# Residual beam motion of a conjugate blanker during its voltage ramp

## Problem 1. The outgoing ray

**Lecturer:** A blanker switches an electron beam off by deflecting it onto an aperture. Take ideal plates from $z=-l/2$ to $z=l/2$, with a field that is uniform between them and zero outside. Electrons of charge $-e$ and rest mass $m$ travel along $+z$ with speed $v$, and $\beta=v/c$, $\gamma=(1-\beta^2)^{-1/2}$. The field has the component $E_x=-E(t)$, so the electric force along $x$ is $+eE(t)$.

We leave magnetic forces out until Problem 5. We work to first order in the field and in the ray slopes and drop their products, so $v$ and $\gamma$ are constant. With the field off, the rays cross at an image point $(x_i,z_i)$. Find the point from which they appear to come when the field is on.

### Solution

**Student:** The transverse momentum is $\gamma m\dot x$, so the acceleration and the transit time are

$$a(t)=\frac{eE(t)}{\gamma m},\qquad T=\frac{l}{v}.$$

But the field changes while the electron flies. At which time do I take it?

**Lecturer:** Label each electron by the time $t_c$ at which it crosses $z=0$. At time $t_c+\tau$ it is at $z=v\tau$ and receives the velocity increment $a(t_c+\tau)\,d\tau$. Adding the increments and dividing by $v$ gives the deflection angle,

$$\theta(t_c)=\frac1v\int_{-T/2}^{T/2}a(t_c+\tau)\,d\tau. \tag{1}$$

**Student:** Each increment then acts for the remaining time $z/v-\tau$ until the electron reaches a plane $z$ behind the plates. The added displacement there is

$$\int_{-T/2}^{T/2}\left(\frac zv-\tau\right)a(t_c+\tau)\,d\tau=\theta z+\Delta,$$

where

$$\Delta(t_c)=-\int_{-T/2}^{T/2}\tau\,a(t_c+\tau)\,d\tau. \tag{2}$$

But a beam contains rays of many slopes. Why should they still meet in a point?

**Lecturer:** A ray of incoming slope $\alpha$ leaves along the straight line

$$x(z)=x_i+\alpha(z-z_i)+\theta z+\Delta.$$

Extend this line back to $z=z_i$, and $\alpha$ drops out. All rays with the same $t_c$ therefore appear to come from one point, displaced from the original image by

$$\delta=\Delta+\theta z_i. \tag{3}$$

Let ideal optics behind the blanker image the plane $z_i$ onto the target with magnification $M$. The spot on the target then moves by $M\delta$.

## Problem 2. A static field

**Lecturer:** Call the blanker conjugate when the image lies at its centre, $z_i=0$. Show that a static field then leaves the spot in place.

### Solution

**Student:** With constant $a$, the electron leaves the plates displaced by $aT^2/2$. That is not zero, so how can the spot stay put?

**Lecturer:** It also leaves with the angle $\theta=aT/v$. Going back along that direction over the distance $l/2=vT/2$ removes

$$\frac{aT}{v}\cdot\frac{vT}{2}=\frac{aT^2}{2},$$

which is the whole exit displacement. Equation (2) says the same: for constant $a$ its integrand is odd in $\tau$, so $\Delta=0$.

**Student:** So the rays pivot about the centre of the plates. For $z_i=0$, equation (3) gives $\delta=0$ at any static field within our first-order treatment. The aperture takes away current while the spot stays where it was.

## Problem 3. A linear ramp

**Lecturer:** Now let $E(t)=\dot E\,t$ for $0\le t\le t_r$, with constant $\dot E>0$ and a ramp time $t_r>T$. The field is zero before the ramp and stays at $E_f=\dot E\,t_r$ after it. Find $\theta$ and $\Delta$ for an electron whose whole transit falls within the ramp, $T/2\le t_c\le t_r-T/2$.

### Solution

**Student:** A ramp is a succession of static fields, and each of them gives zero shift. Why isn't the answer zero again?

**Lecturer:** The cancellation needed equal forces at $+\tau$ and $-\tau$. On the ramp, with $\dot a=e\dot E/(\gamma m)$, one electron feels

$$a(t_c+\tau)=\dot a\,t_c+\dot a\,\tau.$$

The first term is even in $\tau$ and contributes to the angle (1). The second is odd and contributes to the shift (2).

**Student:** Then the angle is that of a static field of strength $E(t_c)$,

$$\theta=\frac{\dot a\,t_c\,T}{v}. \tag{4}$$

For the shift I need $\int_{-T/2}^{T/2}\tau^2\,d\tau=T^3/12$. Calling the result $\Delta_0$, I get

$$\boxed{\Delta_0=-\frac{\dot a\,T^3}{12}=-\frac{e}{12\,\gamma m}\,\frac{dE}{dt}\left(\frac lv\right)^3.} \tag{5}$$

In the nonrelativistic limit its magnitude is $(e/m)(dE/dt)(l/v)^3/12$. But I distrust the sign. The force points along $+x$ throughout, so how can the shift be negative?

**Lecturer:** The shift belongs to the line extended backwards. The electron is pushed harder in the second half of the plates than in the first, so the pivot, where $\theta z+\Delta_0=0$, lies downstream of the centre:

$$z_p=-\frac{\Delta_0}{\theta}=\frac{l^2}{12\,v\,t_c}. \tag{6}$$

Since $t_c\ge T/2$, we have $z_p\le l/6$, and the real exit displacement $\theta(l/2-z_p)$ is positive. Upstream of the pivot the extended line lies on the negative side, and that is where the image plane is. The virtual shift is thus opposite to the growing deflection. On a falling ramp $\dot E$ changes sign, and so does $\Delta_0$.

**Student:** Then I'll move the image to the pivot and remove the shift.

**Lecturer:** Equation (3) becomes $\delta=\theta\,(z_i-z_p)$, and $z_p$ depends on $t_c$. A fixed image plane cancels the shift at one instant at most, because $\Delta_0$ is constant while $\theta z_i$ grows in proportion to $t_c$.

## Problem 4. The ends of the ramp and other waveforms

**Student:** Equation (5) does not contain $t_c$. Does the spot jump by $M\Delta_0$ when the ramp starts?

**Lecturer:** Take that as the next problem. Find $\Delta(t_c)$ for any continuous, piecewise smooth waveform, and apply it to both ends of our ramp. Then decide how far reshaping the ramp can lower the peak shift.

### Solution

**Lecturer:** Introduce the weight

$$K(\tau)=\frac12\left(\frac{T^2}{4}-\tau^2\right).$$

It is positive during the transit, vanishes at $\tau=\pm T/2$, and has $dK/d\tau=-\tau$. Its area over the transit is $T^3/12$. Integrating (2) by parts gives

$$\Delta(t_c)=-\int_{-T/2}^{T/2}K(\tau)\,\dot a(t_c+\tau)\,d\tau. \tag{7}$$

**Student:** So the shift is $-T^3/12$ times a weighted mean of $\dot a$ over the transit. Suppose the ramp starts while the electron is between the plates, so that it covers the last fraction $u=(t_c+T/2)/T$ of the transit. With $\tau=T/2-wT$ the weight is $K=T^2w(1-w)/2$, and

$$\Delta=-\frac{\dot a\,T^3}{2}\int_0^u w(1-w)\,dw=\Delta_0\,(3u^2-2u^3),\qquad 0\le u\le1.$$

There is no jump: the shift builds up over one transit time.

**Lecturer:** At the other end, let $u'=(t_c+T/2-t_r)/T$ be the fraction of the transit spent after the ramp has stopped. That part drops out of (7), leaving

$$\Delta=\Delta_0\,(1-3u'^2+2u'^3),\qquad 0\le u'\le1.$$

The source therefore moves out to $\Delta_0$, rests there, and returns to zero.

**Student:** Surely rounding the corners of the ramp would lower the peak?

**Lecturer:** Integrate (7) over all $t_c$. For each $\tau$, the integral of $\dot a$ is the final acceleration $a_f=eE_f/(\gamma m)$, so

$$\int_{-\infty}^{\infty}\Delta\,dt_c=-\frac{a_fT^3}{12}, \tag{8}$$

whatever the shape of the rise. If the rise is completed within $t_r$, the shift vanishes outside an interval of length $t_r+T$. Its peak magnitude is then at least

$$\frac{a_fT^3}{12\,(t_r+T)}=|\Delta_0|\,\frac{t_r}{t_r+T},$$

where $\Delta_0$ belongs to the linear ramp with $\dot a=a_f/t_r$. At fixed final field and duration, reshaping can lower the peak source shift, taken over this whole interval, by at most the fraction $T/(t_r+T)$.

The shift $\Delta/\Delta_0$ from (7) is plotted against the crossing time for a short rise, $t_r=4T$, both for the linear ramp and for a rounded one, $E=E_f\sin^2(\pi t/2t_r)$, with the same final field. The linear ramp reaches its plateau $\Delta_0$ in one transit time and leaves it in another. Both curves enclose the same area, as (8) requires, so the rounded ramp pays for its gentler ends with a higher peak, further above the bound $t_r/(t_r+T)=4/5$.

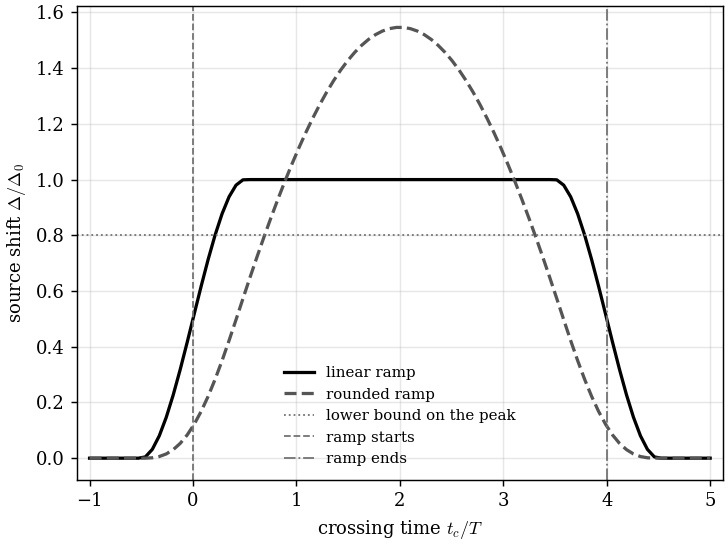

## Problem 5. The magnetic field of the ramp

**Student:** A changing electric field comes with a magnetic field proportional to $\dot E$, and so is our shift. Could the two effects cancel?

**Lecturer:** Test that within the linear part of the ramp. Between the plates, take the model fields

$$B_x=0,\qquad B_y=\frac{s\,\dot E\,z}{c^2},\qquad B_z=-\frac{(1-s)\,\dot E\,y}{c^2},$$

where $0\le s\le1$ divides the field between the transverse and the axial direction. Check Maxwell's equations, and find the shift in the plane $y=0$.

### Solution

**Student:** The divergence of $\mathbf B$ vanishes. Its curl points along $x$ and equals

$$\partial_yB_z-\partial_zB_y=-\frac{\dot E}{c^2}=\frac{1}{c^2}\,\partial_tE_x,$$

as the Ampère–Maxwell law requires in vacuum. Since $\mathbf B$ is constant in time, the uniform electric field satisfies Faraday's law, and it has no divergence either. At $z=v\tau$ the Lorentz force is

$$F_x=-e\,(E_x-vB_y)=e\dot E\left[t_c+(1+s\beta^2)\,\tau\right].$$

**Lecturer:** The even term is unchanged, so the angle (4) stands. The odd term, and with it the shift (5), is multiplied by $1+s\beta^2$. These fields cannot cancel the shift: they leave it unchanged for $s=0$ and raise its magnitude by at most the fraction $\beta^2$.

## Problem 6. A micro-blanker

**Lecturer:** Take plates of length 50 µm, a kinetic energy $W$ of 5 keV and a linear ramp lasting 1 ns, with $z_i=0$ and $s=0$. For this model blanker, assume a gap $d$ of 5 µm, a final voltage $U$ of 5 V and a demagnification $1/|M|$ of 200. Assume also that the aperture has cut off the beam once $\theta$ reaches an angle $\theta_b$ of 2.0 mrad. Find the motion of the spot while current still passes, and compare it with the effect of a misplaced image.

### Solution

**Student:** I use $\gamma=1+W/(mc^2)$, $v=c\sqrt{1-\gamma^{-2}}$, $E_f=U/d$ and $\dot E=E_f/t_r$.

| Quantity | Value |
|---|---|
| Lorentz factor $\gamma$ | 1.0098 |
| Speed $v$ | 4.16 × 10⁷ m/s |
| Transit time $T$ | 1.20 ps |
| Final field $E_f$ | 1.00 × 10⁶ V/m |
| Final angle $\theta_f=a_fT/v$ | 5.02 mrad |
| Final exit displacement $\theta_f\,l/2$ | 126 nm |
| Magnitude of the virtual shift, from (5) | 25.1 pm |

The transit is shorter than the ramp, and an axial ray clears the plates because its exit displacement is less than $d/2$. The final angle exceeds $\theta_b$, so the beam does get blanked. But does any current reach the target while the source is shifted?

**Lecturer:** By (4), the cut-off comes at $t_b=t_r\theta_b/\theta_f$, which is 0.398 ns and lies in the interval where (5) holds. The shift is fully developed from $t_c=T/2$ onwards, so it is present while the beam fades. On the target it amounts to $|M\Delta_0|$, or 0.126 pm.

The fields of Problem 5 could add at most 1.9 % to this. 

**Student:** A misplaced image adds $\theta z_i$, by (3). At cut-off that term matches $|\Delta_0|$ when $|z_i|=l^2/(12vt_b)$, which is 12.6 nm. For a larger centring error, the misplacement contributes more at cut-off than the ramp does. Then why should the length of the plates concern me?

**Lecturer:** Use $\dot a=\theta_f v/(Tt_r)$ to write (5) in terms of the final angle:

$$\Delta_0=-\frac{\theta_f\,l^2}{12\,v\,t_r}. \tag{9}$$

At fixed angle, energy and ramp time, the shift grows as the square of the length. Plates with an assumed length of 500 µm, driven to the same final angle, would shift the source by 2.51 nm. Our model blanker of length 50 µm shifts it by 25.1 pm, opposite to the growing deflection, and moves the spot on the target by 0.126 pm.